**Deprotection leakage below the neutralisation point: inferring the rate ratio and the base loading**

**Problem**

A tert-butyl ester resist with high-activation deprotection contains a strong amine at an unknown initial concentration q₀. Two uniform regions receive the acid concentrations h₁ and h₂ = 2h₁, both below q₀, and are baked at the same temperature until no free acid remains. The protected fractions M₁ and M₂ are then measured. The following values are made for this exercise and rounded as data are.

| Region | Initial acid (nm⁻³) | Protected fraction |
|---|---|---|
| 1 | 0.020 | 0.916 |
| 2 | 0.040 | 0.768 |

Each fraction has an independent standard error σ = 0.004. The acid scale, common to both regions, has a relative standard error σ_c = 0.02, independent of the errors in the fractions. Find q₀ and the ratio r = k_d/k_n of the deprotection and neutralisation rate constants, with their standard errors.

**Model**

Let h and q be the number densities of free acid and free amine, and m the protected fraction, with m = 1 at the start of the bake. Neutralisation is irreversible and consumes acid and amine one to one. Deprotection is catalysed by the acid and doesn't consume it. With no other reaction and no exchange with the surroundings,

dh/dt = dq/dt = −k_n h q,  dm/dt = −k_d h m.

The difference q − h therefore keeps its initial value Δ = q₀ − h₀ > 0. Dividing the equation for m by that for q removes both h and the time:

d ln m / d ln q = k_d/k_n = r, so m = (q/q₀)^r.

The time dependence follows from d ln(h/q)/dt = −k_n(q − h) = −k_nΔ. Combined with q − h = Δ, this gives

q(t) = Δ / [1 − (h₀/q₀) exp(−k_nΔt)].

A long bake means k_nΔt ≫ 1. Then q → Δ, h → 0 and

M = (1 − h₀/q₀)^r.

At fixed h₀/q₀ between 0 and 1, M falls as r rises. Slow quenching thus causes deprotection even though the base is in excess.

**Inversion**

Define Lᵢ = −ln Mᵢ and x = h₁/q₀, where 0 < x < 1/2. The two measurements give

L₁ = −r ln(1 − x),  L₂ = −r ln(1 − 2x).

Their ratio is free of r:

L₂/L₁ = ln(1 − 2x)/ln(1 − x).

To see that this fixes x, put uᵢ = hᵢ/q₀ and yᵢ = −ln(1 − uᵢ). The logarithmic slope of yᵢ with respect to x is

gᵢ = d ln yᵢ/d ln x = uᵢ/[(1 − uᵢ)yᵢ] = (exp(yᵢ) − 1)/yᵢ = ∫₀¹ exp(yᵢs) ds.

The integral increases with yᵢ, and y₂ > y₁, so g₂ > g₁ and the ratio L₂/L₁ rises steadily with x. It tends to 2 as x → 0 and diverges as x → 1/2. Any measured ratio above 2 therefore has one solution.

Here L₁ = 0.0877, L₂ = 0.264 and L₂/L₁ = 3.01. The numerical root is x = 0.383, whence

q₀ = h₁/x = 0.0522 nm⁻³,
r = −L₁/ln(1 − x) = 0.182.

The two curves cross once, at the inferred pair of q₀ and r. Each gives the rate ratio that reproduces one measured fraction, M₁ = 0.916 or M₂ = 0.768, for a trial value of q₀, with the acid concentrations fixed at h₁ = 0.020 nm⁻³ and h₂ = 0.040 nm⁻³. Either measurement alone would allow a larger r if q₀ were larger.

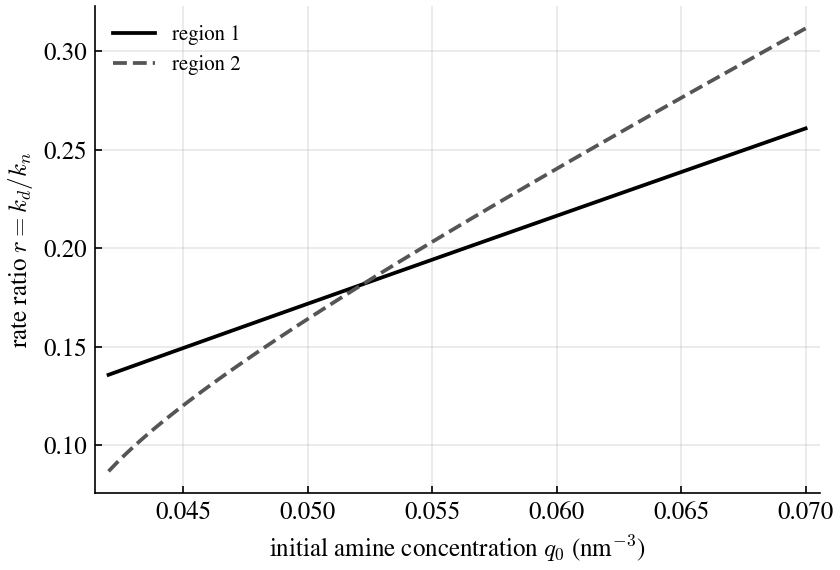

**Errors in the data**

First hold the acid scale fixed. Since d ln x = −d ln q₀, differentiation of Lᵢ = r yᵢ gives

d ln Lᵢ = d ln r − gᵢ d ln q₀.

Solving the two equations,

d ln q₀ = (d ln L₁ − d ln L₂)/(g₂ − g₁),
d ln r = (g₂ d ln L₁ − g₁ d ln L₂)/(g₂ − g₁).

An error in Mᵢ enters through d ln Lᵢ = −dMᵢ/(MᵢLᵢ). The relative standard error of Lᵢ is thus εᵢ = σ/(MᵢLᵢ), to first order.

A common factor in h₁ and h₂ multiplies the inferred q₀ by the same factor and leaves r unchanged, because the model contains the ratios hᵢ/q₀. Adding independent variances,

(σ_q/q₀)² = (ε₁² + ε₂²)/(g₂ − g₁)² + σ_c²,
(σ_r/r)² = (g₂²ε₁² + g₁²ε₂²)/(g₂ − g₁)².

The data give ε₁ = 0.0498, ε₂ = 0.0197, g₁ = 1.29 and g₂ = 2.25. Because ε₁ > ε₂ and g₂ > g₁, the error in M₁ contributes more than that in M₂ to both parameters. The results are

**q₀ = 0.0522 ± 0.0031 nm⁻³,**
**k_d/k_n = 0.182 ± 0.022.**

**Consequence for the quencher**

Suppose region 2 must retain a protected fraction M* = 0.95 with h₂, q₀ and k_d unchanged. Since −ln M is proportional to 1/k_n, the neutralisation constant must rise by the factor

L₂/(−ln M*) = 5.15 ± 0.10.

This factor follows directly from the measured M₂ and the prescribed M*, without the inferred values of q₀ and r, so its relative standard error is ε₂.